Dear colleague,

The occupation matrix of your aluminium calculation can be built from a number of matrix inversions that grows logarithmically with the ratio of spectral width to temperature. I derive this count, with a guaranteed error, in six problems and apply it to your conditions in a seventh.

Let $H$ be a finite Hermitian one-electron Hamiltonian in an orthonormal basis. The chemical potential $\mu$ is given, $T>0$, and $\beta=1/k_BT$. I measure energies from the chemical potential, $x=E-\mu$, and take the spectrum to lie in $|x|\le E_{\max}$. The occupation per spin is $f(x)=1/(1+e^{\beta x})$.

We seek a rational function that differs from $f$ by at most $\varepsilon$ at every eigenvalue, with $0<\varepsilon<1/2$. By the spectral theorem, it then reproduces the matrix $f(H-\mu)$ within $\varepsilon$ in the spectral norm, and hence in every element. I count the cost in resolvents $(H-\mu-z)^{-1}$. A conjugate pair of poles counts once, because the resolvents at $z$ and $\bar z$ are Hermitian conjugates.

## Problem 1. The cost of the Fermi function's own poles

*Truncate the pole expansion of $f$ after $P$ conjugate pairs. How large must $P$ be for an error of at most $\varepsilon$ throughout $|x|\le E_{\max}$?*

**Solution.** Put $\theta=\pi k_BT$. The partial-fraction expansion of the hyperbolic tangent gives the Matsubara series

$$f(x)=\frac12-\frac12\tanh\frac{\beta x}{2}=\frac12-\frac{2}{\beta}\sum_{n=0}^{\infty}\frac{x}{x^2+(2n+1)^2\theta^2}.\tag{1}$$

For $x>0$ the terms are positive and decrease with $n$. The omitted part, $n\ge P$, therefore exceeds

$$\frac2\beta\int_P^\infty\frac{x\,dn}{x^2+(2n+1)^2\theta^2}=\frac1\pi\arctan\frac{x}{(2P+1)\theta}.$$

Keeping this below $\varepsilon$ at $x=E_{\max}$ requires

$$P\ge\frac12\left[\frac{E_{\max}}{\theta\tan\pi\varepsilon}-1\right].\tag{2}$$

For small $\varepsilon$, this lower bound grows as $\beta E_{\max}/\varepsilon$.

## Problem 2. Separating the spectrum from the poles

*Find a variable in which the spectrum and the poles occupy disjoint parts of the real axis.*

**Solution.** Take $\xi=x^2+\theta^2$. The spectrum then lies in $[m,M]$, with

$$m=\theta^2,\qquad M=E_{\max}^2+\theta^2.$$

Since $(2n+1)^2-1=4n(n+1)$, equation (1) becomes

$$f(x)=\frac12-x\,g(\xi),\qquad g(\xi)=\frac2\beta\sum_{n=0}^\infty\frac1{\xi+a_n},\qquad a_n=4n(n+1)\theta^2.\tag{3}$$

The poles $\xi=-a_n$ lie on the non-positive axis, and $g$ is analytic elsewhere. At a complex argument $\zeta$ you can evaluate it as

$$g(\zeta)=\frac{\tanh(\beta z/2)}{2z},\qquad z^2=\zeta-\theta^2.$$

This expression is even in $z$, so either root gives the same value.

## Problem 3. Mapping to an annulus

*Map the plane, cut along $(-\infty,0]$ and $[m,M]$, conformally to an annulus. Choose a contour midway between the cuts.*

**Solution.** Use Jacobi's elliptic functions with modulus $k$, where $k^2=1-m/M$ and $k'^2=m/M$. Let $\mathcal K$ and $\mathcal K'$ be the complete elliptic integrals of the first kind with moduli $k$ and $k'$. Define

$$\zeta(t)=M\,\mathrm{dn}^2(t,k).\tag{4}$$

This is an even elliptic function of order two, with periods $2\mathcal K$ and $2i\mathcal K'$. It takes each value twice per period cell, at $t$ and $-t$.

For real $t$, $\mathrm{dn}$ oscillates between $1$ and $k'$, so $\zeta$ covers $[m,M]$. For real $s$ we have $\mathrm{dn}(s+i\mathcal K')=-i\,\mathrm{cn}\,s/\mathrm{sn}\,s$, so on the line $\mathrm{Im}\,t=\mathcal K'$ the function $\zeta$ covers the non-positive axis.

The strip $0<\mathrm{Im}\,t<\mathcal K'$, taken modulo $2\mathcal K$, contains one point of each remaining pair $\pm t$. It is therefore mapped one-to-one onto the cut plane. The variable $v=e^{i\pi t/\mathcal K}$ turns this strip into the annulus

$$e^{-2\eta}<|v|<1,\qquad \eta=\frac{\pi\mathcal K'}{2\mathcal K}.\tag{5}$$

Choose the middle line $\mathrm{Im}\,t=\mathcal K'/2$, which is the circle $|v|=e^{-\eta}$. Its image encloses $[m,M]$ and none of the poles of $g$. Since $\zeta'(t)<0$ for $0<t<\mathcal K$, the image runs from right to left below the interval, so its sense is clockwise.

To compute points on it, you can use the series

$$\mathrm{dn}(t,k)=\frac{\pi}{2\mathcal K'}\sum_{n=-\infty}^{\infty}\mathrm{sech}\,\frac{\pi(t-2n\mathcal K)}{2\mathcal K'}.\tag{6}$$

## Problem 4. From the contour to resolvents

*Apply the trapezoidal rule with an even number $Q$ of nodes, and count the resolvents.*

**Solution.** For $\xi$ in $[m,M]$, Cauchy's formula on the clockwise contour reads

$$g(\xi)=-\frac1{2\pi i}\int_{i\mathcal K'/2}^{2\mathcal K+i\mathcal K'/2}\frac{g(\zeta(t))\,\zeta'(t)}{\zeta(t)-\xi}\,dt.$$

Take the nodes $t_j=(2j-1)\mathcal K/Q+i\mathcal K'/2$ for $j=1,\dots,Q$, with spacing $2\mathcal K/Q$, and write $\zeta_j=\zeta(t_j)$. The rule gives

$$g_Q(\xi)=\sum_{j=1}^Q\frac{w_j}{\zeta_j-\xi},\qquad w_j=\frac{i\mathcal K}{\pi Q}\,g(\zeta_j)\,\zeta'(t_j).$$

Define $f_Q=\tfrac12-x\,g_Q$ and $z_j^2=\zeta_j-\theta^2$. Then $\zeta_j-\xi=z_j^2-x^2$, and

$$-\frac{x}{z_j^2-x^2}=\frac12\left[\frac1{x-z_j}+\frac1{x+z_j}\right].$$

The nodes satisfy $t_{Q+1-j}=2\mathcal K-\bar t_j$, so nodes $j$ and $Q+1-j$ have conjugate $\zeta_j$ and conjugate $w_j$. For real $x$ this leaves

$$f_Q(x)=\frac12+\mathrm{Re}\sum_{j=1}^{Q/2}w_j\left[\frac1{x-z_j}+\frac1{x+z_j}\right].\tag{7}$$

For the matrix, replace $x$ by $H-\mu$ and $\mathrm{Re}$ by the Hermitian part. The $2Q$ poles thus cost you $Q$ resolvents.

## Problem 5. The quadrature error

*Bound $|f_Q-f|$ uniformly for $\xi$ in $[m,M]$.*

**Solution.** Consider one term $1/(\xi+a)$ of the series (3), with $a\ge0$. Its integrand in Cauchy's formula is

$$\frac{\zeta'}{(\zeta+a)(\zeta-\xi)}=\frac{D(t)}{\xi+a},\qquad D(t)=\frac{\zeta'}{\zeta-\xi}-\frac{\zeta'}{\zeta+a}.$$

The relative error of this term is therefore the relative error in integrating $D$. Expand $D$ along the contour:

$$D(s+i\mathcal K'/2)=\sum_{l=-\infty}^{\infty}c_l\,e^{i\pi ls/\mathcal K}.$$

The contour winds once clockwise around $\xi$ and does not enclose $-a$, so $2\mathcal Kc_0=-2\pi i$.

The function $D$ is elliptic, being the logarithmic derivative of $(\zeta-\xi)/(\zeta+a)$. In a period cell with $\mathcal K'/2<\mathrm{Im}\,t<5\mathcal K'/2$, it has two poles of residue $-1$ at height $\mathcal K'$ and two of residue $+1$ at height $2\mathcal K'$. Coincident poles add their residues.

For $l\ne0$, integrate $D(t)\,e^{-i\pi l(t-i\mathcal K'/2)/\mathcal K}$ around this cell, with its vertical sides placed away from the poles. These sides cancel, and the residue theorem gives

$$2\mathcal Kc_l\,(1-e^{4l\eta})=2\pi i\left[e^{3l\eta}(u_1+u_2)-e^{l\eta}(u_3+u_4)\right].$$

Here $u_1,\dots,u_4$ are phase factors of modulus one, set by the real parts of the poles. It follows that

$$\left|\frac{c_l}{c_0}\right|\le\frac{2(e^{3l\eta}+e^{l\eta})}{|e^{4l\eta}-1|}=\frac1{\sinh(|l|\eta)}.$$

Averaging over the $Q$ nodes removes every harmonic whose index is not a multiple of $Q$. The relative error is therefore at most

$$\delta=2\sum_{p=1}^\infty\frac1{\sinh(pQ\eta)},$$

independently of $a$ and $\xi$.

All terms of $g$ are positive on $[m,M]$, so $|g_Q-g|\le\delta\,g$. Also $|x|\,g=\tfrac12|\tanh(\beta x/2)|\le\tfrac12$, so $|f_Q-f|\le\delta/2$. With $y=e^{-Q\eta}$ we obtain

$$|f_Q-f|\le\sum_{p=1}^\infty\frac{2y^p}{1-y^{2p}}\le\frac{2y}{(1-y)(1-y^2)}.\tag{8}$$

For $y\le1/4$ the last denominator exceeds $2/3$, and the error is at most $3e^{-Q\eta}$.

## Problem 6. The logarithmic count

*Express a sufficient $Q$ through the energy scales, first without a gap and then with one.*

**Solution.** The nome belonging to the modulus $k'$ is $q=e^{-\pi\mathcal K/\mathcal K'}$. Jacobi's product formula states that

$$\frac mM=k'^2=16q\prod_{n=1}^\infty\left(\frac{1+q^{2n}}{1+q^{2n-1}}\right)^8.$$

Each factor of the product is below one, so $\ln(1/q)<\ln(16M/m)$. Equation (5) then gives

$$\eta=\frac{\pi^2}{2\ln(1/q)}>\frac{\pi^2}{2\ln(16M/m)}.$$

For $y\le1/4$ the error consequently obeys

$$|f_Q-f|\le3\exp\left[-\frac{\pi^2Q}{2\ln(16M/m)}\right].$$

It is at most $\varepsilon$ for any even $Q$ with

$$\boxed{Q\ge\frac2{\pi^2}\,\ln\frac{16M}{m}\,\ln\frac3\varepsilon.}\tag{9}$$

This choice makes $y\le\varepsilon/3<1/4$, as the bound requires.

Without a gap, $M/m=1+(\beta E_{\max}/\pi)^2$. For $\beta E_{\max}\gg1$, the right side of (9) approaches

$$\frac4{\pi^2}\,\ln\frac{4\beta E_{\max}}{\pi}\,\ln\frac3\varepsilon.$$

If $\mu$ lies within a spectrum of width $\Delta E$, you may take $E_{\max}=\Delta E$. The count then scales as $\ln(\beta\Delta E)\ln(1/\varepsilon)$.

Now let $\mu$ lie at the centre of a gap $E_g<2E_{\max}$. Every eigenvalue has $|x|\ge E_g/2$, so we may raise the lower end of the interval to $m=\theta^2+E_g^2/4$. Problems 3 to 5 hold for any interval with $0<m<M$, so (9) still applies. Adding $\theta^2$ to the numerator and denominator of a ratio above one lowers it, which gives $M/m\le(2E_{\max}/E_g)^2$. Hence

$$Q\ge\frac4{\pi^2}\,\ln\frac{8E_{\max}}{E_g}\,\ln\frac3\varepsilon\tag{10}$$

suffices at every temperature. Half the gap has taken the place of $\pi k_BT$.

## Problem 7. Your aluminium calculation

*Take aluminium at 300 K, with a spectral width of 10 hartree, $\mu$ inside the spectrum and no gap. Find $Q$ for a tolerance of 1 × 10⁻⁶ and check the resulting expansion. Compare with 30 K, and with a model insulator of the same spectral width and an assumed gap of 5 eV.*

**Solution.** We take $E_{\max}=\Delta E$, which is 272 eV, while $\theta$ is 81.2 meV. Then $\beta\Delta E$ is 1.05 × 10⁴ and $M/m$ is 1.12 × 10⁷. The elliptic integrals are $\mathcal K$ = 9.503 and $\mathcal K'$ = 1.571, giving $\eta$ = 0.260.

The right side of (9) equals 57.4, so you need no more than $Q$ = 58 resolvents. For this $Q$, equation (8) bounds the error by 5.8 × 10⁻⁷.

As a check, I evaluate (7) directly. The errors $|f_Q-f|$ are:

- 2.3 × 10⁻⁷ at $x=k_BT$;
- 1.1 × 10⁻⁷ at 1 eV below $\mu$;
- 2.9 × 10⁻⁷ at $x=E_{\max}$.

All three lie below the bound.

The table lists the smallest even $Q$ allowed by (9) for aluminium and by (10) for the model insulator. Its last column is the lower bound (2) for the truncated Matsubara series.

| Tolerance $\varepsilon$ | $Q$, 300 K | $Q$, 30 K | $Q$, model insulator | Lower bound on $P$, 300 K |
|---|---|---|---|---|
| 0.001 | 32 | 40 | 20 | 5.3 × 10⁵ |
| 1 × 10⁻⁶ | 58 | 72 | 38 | 5.3 × 10⁸ |
| 1 × 10⁻⁹ | 86 | 106 | 54 | 5.3 × 10¹¹ |

Cooling tenfold, or widening the spectrum tenfold, multiplies $M/m$ by less than $10^2$. It therefore adds less than $(4/\pi^2)\ln10\,\ln(3/\varepsilon)$ to the right side of (9), which is 13.9 at a tolerance of 1 × 10⁻⁶.

Aluminium needs ever more resolvents on cooling, whereas the count for the model insulator levels off, as the plot of the right side of (9) against $T$ shows for $\Delta E$ = 10 hartree and $\varepsilon$ = 1 × 10⁻⁶. Without a gap the count follows a straight line on the logarithmic temperature axis, rising by 13.9 for each tenfold cooling. With $E_g$ = 5 eV and $m=\theta^2+E_g^2/4$, it leaves that line where $\pi k_BT$ is comparable to $E_g/2$, near 9200 K, and approaches from below the value 36.7 of the right side of (10).

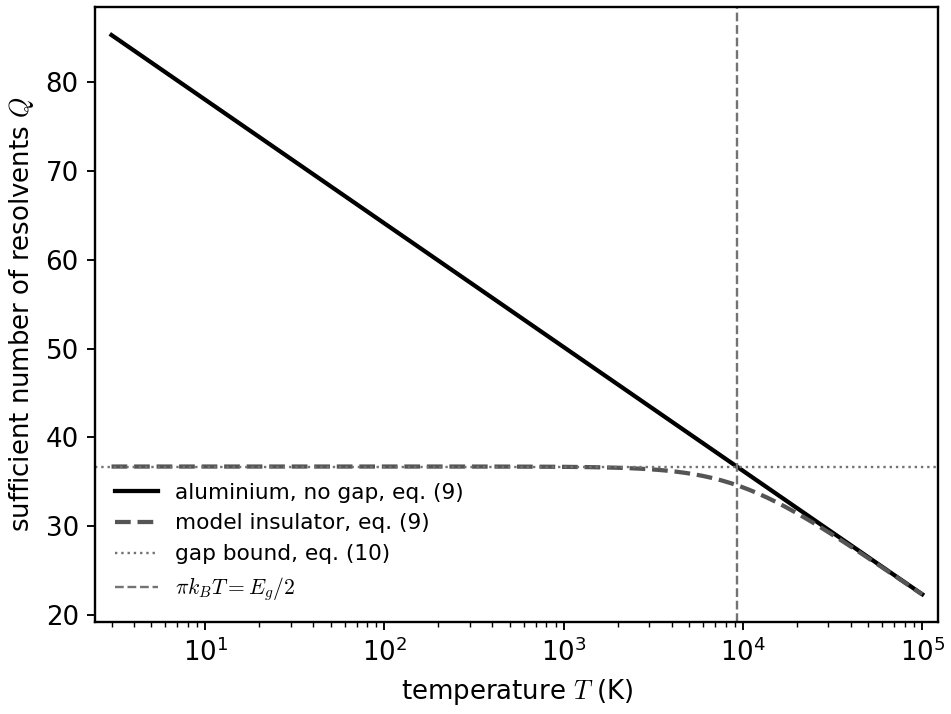

At that tolerance and 300 K, the truncated Matsubara series needs at least 5.3 × 10⁸ resolvents to cover $|x|\le\Delta E$. The mapped contour gives you every element of the aluminium occupation matrix to the same tolerance with 58.